# Twelve equal peaks of resolved shear at a (111) rim from three slip systems

**Premises.** I take a circular (111) silicon wafer of diameter 100 mm. The hoop stress at its rim is $S=$ −5 MPa at every azimuth, negative for compression. The cylindrical edge and both faces are free of traction, so at the rim $S$ is the one nonzero stress component in the radial, tangential and normal axes. The slip systems are the twelve of type $\{111\}\langle 1\bar10\rangle$. I ask for the largest magnitude of resolved shear stress over these systems as a function of azimuth.

## Geometry

I measure the azimuth $\varphi$ of a rim point from $[1\bar10]$ towards $[11\bar2]$:

$$\mathbf e_1=\frac{[1\bar10]}{\sqrt2},\qquad \mathbf e_2=\frac{[11\bar2]}{\sqrt6},\qquad \mathbf e_1\times\mathbf e_2=\frac{[111]}{\sqrt3}.$$

The in-plane $\langle110\rangle$ directions then lie at even multiples of 30°, and the in-plane $\langle112\rangle$ directions at odd multiples of 30°. The hoop stress acts along the tangent

$$\mathbf t=-\sin\varphi\,\mathbf e_1+\cos\varphi\,\mathbf e_2 .$$

For a unit plane normal $\mathbf n$ and a unit slip direction $\mathbf b$, the resolved shear stress is

$$\tau=S\,m,\qquad m=(\mathbf t\cdot\mathbf n)(\mathbf t\cdot\mathbf b).$$

Reversing $\mathbf b$ reverses the sign of $\tau$, so I compare magnitudes. The result is therefore the same for tension and compression of equal size.

## The three-system model

From each $\{111\}$ plane inclined to the wafer surface I keep the one slip direction that lies in the surface:

| $k$ | plane | slip direction |
|---|---|---|
| 0 | $(11\bar1)$ | $[1\bar10]$ |
| 1 | $(\bar111)$ | $[01\bar1]$ |
| 2 | $(1\bar11)$ | $[\bar101]$ |

For $k=0$ the two projections are

$$\mathbf t\cdot\mathbf n_0=\frac{2\sqrt2}{3}\cos\varphi,\qquad \mathbf t\cdot\mathbf b_0=-\sin\varphi .$$

The other two systems follow by turning the first through $2\pi/3$ and $4\pi/3$ about $[111]$. Hence

$$m_k=-\frac{\sqrt2}{3}\sin\!\left(2\varphi-\frac{4\pi k}{3}\right),\qquad k=0,1,2 .$$

**Closed solution.** Three sines of equal amplitude, spaced by a third of a period, obey

$$m_0+m_1+m_2=0,\qquad m_0^2+m_1^2+m_2^2=\frac13 .$$

I call the factor of largest magnitude $x$ and the other two $y,z$. Since $y+z=-x$, the second relation becomes

$$x^2=\frac16+yz .$$

Two bounds follow.

- **Upper bound.** From $yz\le (y+z)^2/4=x^2/4$ I get $x^2\le 2/9$, with equality for $y=z=-x/2$.
- **Lower bound.** If $y$ and $z$ had opposite signs, one of them would exceed $x$ in magnitude, against the choice of $x$. So $yz\ge0$ and $x^2\ge1/6$, with equality when one factor vanishes.

The largest resolved shear stress of the model therefore satisfies

$$\frac{|S|}{\sqrt6}\le\tau_{\max}(\varphi)\le\frac{\sqrt2}{3}|S| .$$

**Where the bounds are reached.** The upper bound needs $|\sin(2\varphi-4\pi k/3)|=1$. Each system meets this at four azimuths, and together the three systems give the twelve azimuths $15°+30°j$, with $j=0,\dots,11$. The lower bound needs one sine to vanish, which happens at the twelve multiples of 30°. Thus the maxima sit 15° from the neighbouring $\langle110\rangle$ and $\langle112\rangle$ azimuths, and the minima sit on those azimuths.

**Shape between two minima.** The leading system can change where two factors share the largest magnitude. They are then opposite and the third is zero, which is a minimum. So one system leads throughout each 30° sector. In the first sector it is $k=2$:

$$\tau_{\max}(\varphi)=\frac{\sqrt2}{3}|S|\cos\!\left(2\varphi-\frac{\pi}{6}\right),\qquad 0\le\varphi\le\frac{\pi}{6}.$$

**Why twelvefold.** A step of $\pi/6$ permutes the three factors and reverses their signs:

$$m_0\!\left(\varphi+\tfrac{\pi}{6}\right)=-m_2(\varphi),\quad m_1\!\left(\varphi+\tfrac{\pi}{6}\right)=-m_0(\varphi),\quad m_2\!\left(\varphi+\tfrac{\pi}{6}\right)=-m_1(\varphi).$$

The largest magnitude is unchanged by this, so the sector formula repeats twelve times around the rim.

## Comparison with all twelve systems

Nine systems remain to be checked.

**Three systems on (111).** The tangent lies in this plane, so $\mathbf t\cdot\mathbf n=0$ and their resolved shear stress is zero.

**Six systems with slip directions out of the surface.** On $(11\bar1)$ the directions $[101]$ and $[011]$ give

$$m=-\frac{\sqrt2}{3\sqrt3}\left[\cos\!\left(2\varphi\mp\frac{\pi}{3}\right)+\frac12\right],$$

with the upper sign for $[101]$. The bracket has magnitude at most $3/2$, so $|m|\le1/\sqrt6$. The other four systems are these two turned by $2\pi/3$ and $4\pi/3$, and they have the same bound.

This bound equals the minimum of the three-system model. The nine omitted systems can tie with the model at a minimum, but they cannot raise the curve anywhere. The general statement for all twelve systems is therefore

$$\tau_{\max}^{\text{peak}}=\frac{\sqrt2}{3}|S|,\qquad \tau_{\max}^{\text{valley}}=\frac{|S|}{\sqrt6},$$

and the three-system model reproduces it at every azimuth.

The omitted systems never rise above the three retained ones and touch their curve only at the valley on $\langle112\rangle$, midway along the axis. Plotted is the largest magnitude of resolved shear stress within each group, from one $\langle110\rangle$ azimuth to the next, for a fixed hoop stress $S=$ −5 MPa.

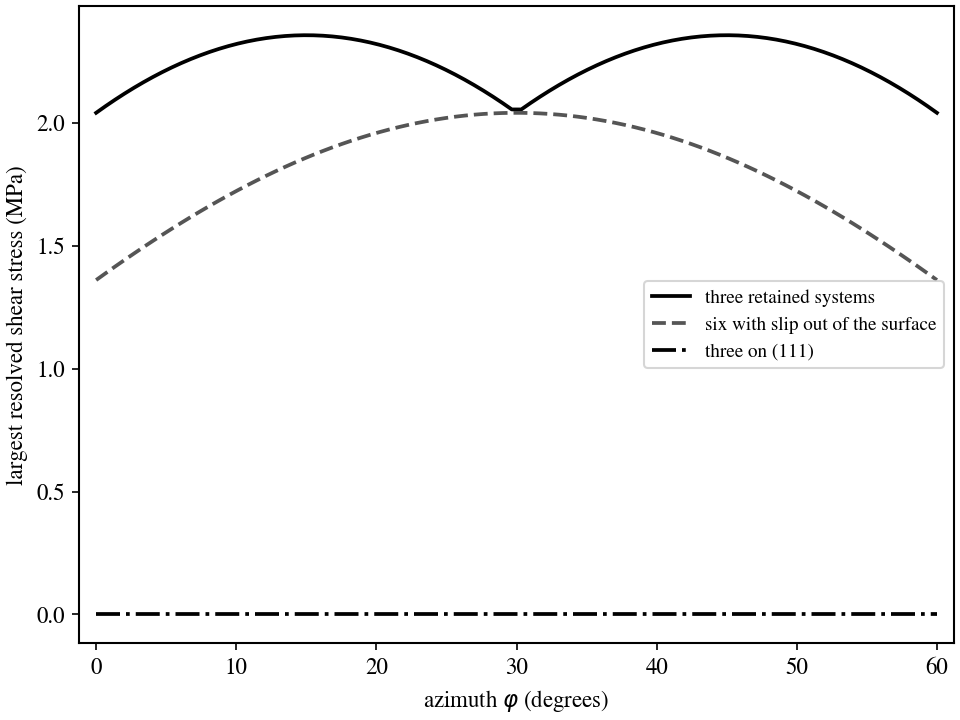

**Why three is the smallest number.** The omitted systems stay below the peak value, and each retained system reaches it at four azimuths. Twelve peaks therefore require all three retained systems.

## Numbers for the wafer

All stresses in the table are in MPa. The signed values $\tau_k=Sm_k$ use the slip directions listed above. The column for twelve systems comes from evaluating every system separately.

| $\varphi$ | $\tau_0$ | $\tau_1$ | $\tau_2$ | largest of 3 | largest of 12 | systems sharing it |
|---|---|---|---|---|---|---|
| 0, on $\langle110\rangle$ | 0 | 2.04 | −2.04 | 2.04 | 2.04 | 2 |
| $\pi/24$ | 0.610 | 1.67 | −2.28 | 2.28 | 2.28 | 1 |
| $\pi/12$ | 1.18 | 1.18 | −2.36 | 2.36 | 2.36 | 1 |
| $\pi/6$, on $\langle112\rangle$ | 2.04 | 0 | −2.04 | 2.04 | 2.04 | 4 |

The peak is 2.36 MPa and the valley 2.04 MPa. Their ratio is $2/\sqrt3=$ 1.15, whatever the nonzero value of $S$. Neighbouring peaks are separated along the rim by $\pi D/12=$ 26.2 mm, where $D$ is the wafer diameter.

Integrating the sector formula gives the rim average

$$\langle\tau_{\max}\rangle=\frac{6}{\pi}\int_0^{\pi/6}\tau_{\max}\,d\varphi=\frac{\sqrt2}{\pi}|S| ,$$

which is 2.25 MPa here.

The last column of the table separates two symmetries. The largest stress repeats every 30°, but the number of systems carrying it at a valley alternates between two on $\langle110\rangle$ and four on $\langle112\rangle$. The two extra systems on $\langle112\rangle$ are omitted ones that just reach their bound $|S|/\sqrt6$. The three-system model thus gives the full stress curve, while the count of tied systems needs all twelve.